# Dissolving a buried bonding oxide through a thin silicon film

**Lecturer:** A silicon film of thickness $L$ lies on a thin SiO$_2$ layer, and the oxide lies on a silicon substrate. The film's outer surface is free of oxide. Oxygen leaves the buried oxide, diffuses through the film as interstitial atoms and is removed at the surface. The claim is that the oxide thickness $d$ falls at the rate

$$-\frac{\mathrm{d}d}{\mathrm{d}t}=\frac{D\,C_s}{N_O\,L}.$$

$D$ is the diffusion coefficient of oxygen in silicon, $C_s$ its solubility in silicon next to the oxide, and $N_O$ the number of oxygen atoms per volume of SiO$_2$.

**Student:** Atoms, or SiO$_2$ units?

**Lecturer:** Atoms. Each unit holds two of them, so putting the density of units in place of $N_O$ would double the rate. $C_s$ is counted in atoms per volume as well.

**Student:** The oxide has two faces. Why is there no loss into the substrate?

**Lecturer:** That is a premise: the substrate already holds oxygen at the uniform concentration $C_s$. Without a gradient it takes up no net flux. The other shared premises are these:

- The oxide is continuous and uniform, so the problem has one dimension.
- The silicon at the film's oxide face stays at $C_s$, and the concentration at the outer surface stays at zero.
- $D$ is constant, and no oxygen is trapped or precipitated in the film.
- $L$ is constant. We shall come back to this one.

Let $x$ run from $0$ at the oxide face of the film to $L$ at the outer surface. A flux towards the surface is positive. Let $s(t)$ be the thickness of oxide lost since $t=0$, so that $\mathrm{d}s/\mathrm{d}t=-\mathrm{d}d/\mathrm{d}t$.

## First derivation: the diffusion equation

**Lecturer:** Fick's law gives the flux $J=-D\,\partial C/\partial x$, and conservation of oxygen gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_s,\quad C(L,t)=0.$$

In the steady state the left side vanishes. The profile is then a straight line, and the boundary values fix it:

$$C(x)=C_s\left(1-\frac{x}{L}\right),\qquad J=\frac{D\,C_s}{L}.$$

An oxide slice of thickness $\mathrm{d}s$ and unit area supplies $N_O\,\mathrm{d}s$ atoms. In the time $\mathrm{d}t$ the film takes $J\,\mathrm{d}t$ atoms. Equating the two gives

$$\frac{\mathrm{d}s}{\mathrm{d}t}=\frac{J}{N_O}=\frac{D\,C_s}{N_O\,L}.$$

**Student:** You set the time derivative to zero in a problem where something is disappearing. Who says that the profile is steady?

**Lecturer:** Then let us keep the time derivative and find out how much it can change. Multiply the diffusion equation by the weight $1-x/L$ and integrate over the film. Integration by parts on the right gives

$$\frac{\mathrm{d}}{\mathrm{d}t}\int_0^L\left(1-\frac{x}{L}\right)C\,\mathrm{d}x
=-D\left.\frac{\partial C}{\partial x}\right|_{0}+\frac{D}{L}\bigl[C(L,t)-C(0,t)\bigr]
=J(0,t)-\frac{D\,C_s}{L}.$$

The weight is zero at the outer surface, so the unknown flux there has dropped out. What remains is the flux that leaves the oxide, and this equals $N_O\,\mathrm{d}s/\mathrm{d}t$. Integrate from $0$ to $t$:

$$N_O\,s(t)=\frac{D\,C_s}{L}\,t+\int_0^L\left(1-\frac{x}{L}\right)\bigl[C(x,t)-C(x,0)\bigr]\mathrm{d}x.$$

**Student:** The last integral still contains the profile that you don't know.

**Lecturer:** I need a bound on it, and for that I don't need the profile. Let the initial concentration lie between $0$ and $C_s$. By the maximum principle for the diffusion equation, the concentration stays in that range. The square bracket therefore lies between $-C_s$ and $C_s$. The weight integrates to $L/2$, so

$$\left|\,s(t)-\frac{D\,C_s}{N_O L}\,t\,\right|\le\frac{C_s L}{2N_O}.$$

The transient can shift the straight line $s(t)$ by no more than this fixed thickness. It can't change the long-term slope. The quasi-steady rate describes the removal of an oxide of initial thickness $d_0$ if $C_sL/(2N_O)\ll d_0$.

**Student:** I'd like to see that inequality with numbers in it.

**Lecturer:** Take a transferred film of 50 nm over a native bonding oxide of 2 nm, held at 1100 °C. For a model of this stack I assume $D$ = 7 × 10⁻¹¹ cm$^2$/s and $C_s$ = 2 × 10¹⁷ cm$^{-3}$ at that temperature, and $N_O$ = 4.4 × 10²² cm$^{-3}$. The bound is then 1.14 × 10⁻⁴ nm, which is 0.00568 % of the initial oxide thickness. The rate is 2.29 nm per hour, and the linear law removes the whole oxide in 3140 s. These are results of the model, because they rest on the assumed parameters.

## Second derivation: counting hops

**Student:** All of that leans on Fick's law. Can you get the rate without a concentration gradient?

**Lecturer:** Yes, by following single atoms. Divide the film into planes $j=0,1,\dots,n$ with spacing $a$, so that $L=na$ and $n\ge2$. An oxygen atom hops to each neighbouring plane at the rate $w$. Its hops are independent of one another and of the other atoms.

First we need $w$ in terms of $D$. A free atom makes $2wt$ hops on average in the time $t$. Each hop is $+a$ or $-a$ with equal probability, so the cross terms average to zero and the mean square displacement is $2wa^2t$. In one dimension $D$ is defined by setting this equal to $2Dt$. Hence

$$D=w\,a^2.$$

Plane $0$ touches the oxide. Equilibrium with the oxide keeps $C_s a$ atoms per area on it. Atoms that reach plane $n$ are removed. From plane $0$, atoms set out into the film at the rate $w\,C_s a$ per area.

**Student:** Then the oxide loses $wC_sa=DC_s/a$. That has $a$ where your formula has $L$.

**Lecturer:** You have counted departures and left out the returns. An atom that comes back to plane $0$ is no loss to the oxide. Let $p_j$ be the probability that an atom on plane $j$ reaches plane $n$ before plane $0$. Its next hop goes either way with probability $1/2$, so

$$p_j=\tfrac12\,(p_{j-1}+p_{j+1}),\qquad p_0=0,\quad p_n=1.$$

This says that $p_{j+1}-p_j=p_j-p_{j-1}$. The increments are all equal, they add up to 1, and so $p_j=j/n$. An atom that has just set out is on plane $1$ and escapes with probability $1/n=a/L$. The rate of departures that end in escape is

$$w\,C_s a\cdot\frac1n=\frac{D}{a^2}\,C_s a\,\frac{a}{L}=\frac{D\,C_s}{L}.$$

The spacing has cancelled. Each escaped atom comes from the oxide, which holds $N_O$ atoms per volume, so the oxide thins at $D\,C_s/(N_O L)$.

**Student:** Not so fast. An atom that will escape tomorrow hasn't escaped today, and some atoms are still wandering about in the film. You've hidden the steady state again.

**Lecturer:** Then we count both groups. Start with an empty film beyond plane $0$, and take averages throughout. The oxide has lost the atoms that have escaped plus those in transit:

$$N_O\,s(t)=E(t)+B(t).$$

For $E$ we need the mean duration $\tau$ of a trip that ends in escape. Let $h_j$ be the mean of the trip's duration from plane $j$, with trips that return counted as zero. An atom waits $1/(2w)$ on average before a hop, whichever way it then goes. Therefore

$$h_j=\frac{p_j}{2w}+\tfrac12\,(h_{j-1}+h_{j+1}),\qquad h_0=h_n=0.$$

Substitution confirms the solution $h_j=j(n^2-j^2)/(6wn)$. It is the sole one: the difference of two solutions would have equal increments and vanish at both ends, so it is zero. Dividing by the probability of escape gives

$$\tau=\frac{h_1}{p_1}=\frac{n^2-1}{6w}=\frac{L^2-a^2}{6D}.$$

An atom with trip duration $\theta$ is counted in $E(t)$ if it set out before $t-\theta$. The time window for this is $\max(t-\theta,0)$, which lies between $t-\theta$ and $t$. Averaging over $\theta$ gives

$$\frac{D\,C_s}{L}\,(t-\tau)\le E(t)\le\frac{D\,C_s}{L}\,t.$$

**Student:** And the wanderers?

**Lecturer:** Let $m_j$ be the mean duration of a trip from plane $j$, whatever its end. The same reasoning gives

$$m_j=\frac1{2w}+\tfrac12\,(m_{j-1}+m_{j+1}),\qquad m_0=m_n=0,$$

with the solution $m_j=j(n-j)/(2w)$. The mean number in transit is at most the departure rate times the mean trip duration:

$$B(t)\le w\,C_s a\,\frac{n-1}{2w}=\frac{C_s\,(L-a)}{2}.$$

Put the two bounds together. Since $(DC_s/L)\,\tau<C_sL/6$,

$$-\frac{C_sL}{6N_O}<s(t)-\frac{D\,C_s}{N_OL}\,t<\frac{C_sL}{2N_O}.$$

Again the loss is a straight line with a bounded shift, and the slope is the claimed rate. In our model $L^2/(6D)$, which is an upper bound on $\tau$, is 0.0595 s.

## The silicon that stays behind

**Student:** Now the premise you postponed. Dissolving SiO$_2$ removes the oxygen, but the silicon has to go somewhere.

**Lecturer:** Suppose it joins the film at the oxide face. An oxide slice $\mathrm{d}s$ releases $N_O\,\mathrm{d}s/2$ silicon atoms per area. With $N_{Si}$ silicon atoms per volume of film, the film thickens by $\beta\,\mathrm{d}s$, where

$$\beta=\frac{N_O}{2N_{Si}}.$$

The new silicon holds back $\beta C_s\,\mathrm{d}s$ oxygen atoms out of the $N_O\,\mathrm{d}s$ released. That is the fraction $C_s/(2N_{Si})$. With an assumed $N_{Si}$ = 5 × 10²² cm$^{-3}$ it is 2.00 × 10⁻⁶, and I leave it out.

Let $L$ now denote the initial film thickness, and keep the linear profile at each later thickness $L+\beta s$. Then

$$\frac{\mathrm{d}s}{\mathrm{d}t}=\frac{D\,C_s}{N_O\,(L+\beta s)}.$$

Separating the variables and integrating from $s=0$ to $s=d_0$ gives the time to remove the oxide:

$$t_0=\frac{N_O\,L\,d_0}{D\,C_s}\left(1+\frac{\beta d_0}{2L}\right).$$

**Student:** So the law isn't linear after all.

**Lecturer:** It is linear to leading order in $\beta d_0/L$. In the model $\beta$ = 0.440, and the bracket lengthens the removal time by 0.880 %, from 3143 s to 3171 s. A constant $L$ therefore means an oxide that is thin compared with the film.

How far off is the constant-$L$ removal time when the oxide is not thin? The plot shows the removal time with and without the thickening of the film against $d_0$, for an initial film thickness of 50 nm and the same $D$, $C_s$, $N_O$ and $N_{Si}$ as before. The curves nearly coincide for a thin oxide and then separate, and at $d_0=L$ the thickening lengthens the removal time by 22 %.

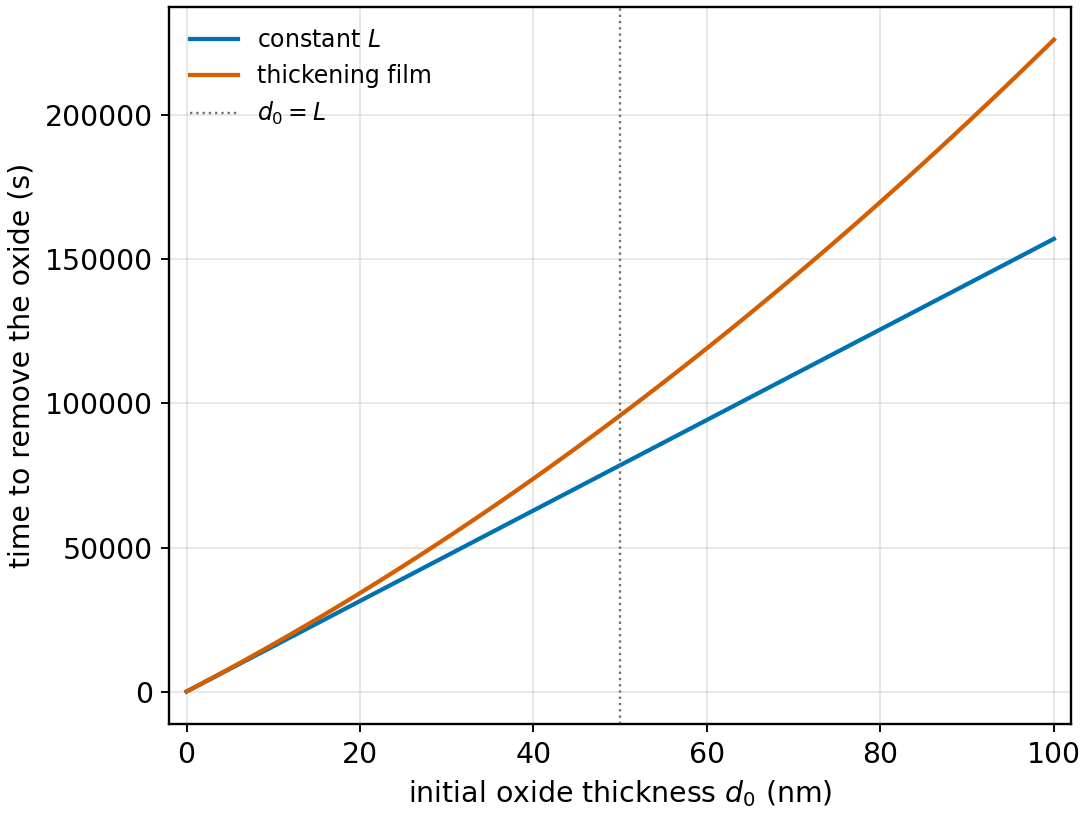

## What each route assumes

**Student:** If both routes end at the same formula, are they resting on the same assumptions?

**Lecturer:** In part. Both use the premises listed at the start: a saturated substrate, a uniform oxide, fixed concentrations at the two faces of the film, constant $D$, no trapping and constant $L$. The fixed value $C_s$ means that dissolution keeps up with diffusion at the oxide face. The zero at the surface means that each arriving atom is removed. Neither derivation tests these premises, so their agreement doesn't prove them.

The routes differ in how they describe transport:

| | Diffusion equation | Counting hops |
|---|---|---|
| Law of motion | Fick's law for a continuous concentration | Independent hops, equally likely in both directions |
| Meaning of $D$ | Ratio of flux to negative gradient | Growth of the mean square displacement |
| Start of the film | Any concentration from $0$ to $C_s$ | Empty beyond plane $0$ |
| Source of the factor $1/L$ | Slope of the steady profile | Probability of escape, $a/L$ |
| Kind of result | Deterministic thickness | Thickness averaged over the random walks |

**Student:** Then which condition turns the bounded shift into a quasi-steady law?

**Lecturer:** The same one in both: $C_sL/(2N_O)\ll d_0$. The oxygen that the film can store must be small compared with the oxygen in the oxide. Together with $\beta d_0/(2L)\ll1$, it gives the linear loss at the rate $D\,C_s/(N_O L)$ under the shared premises.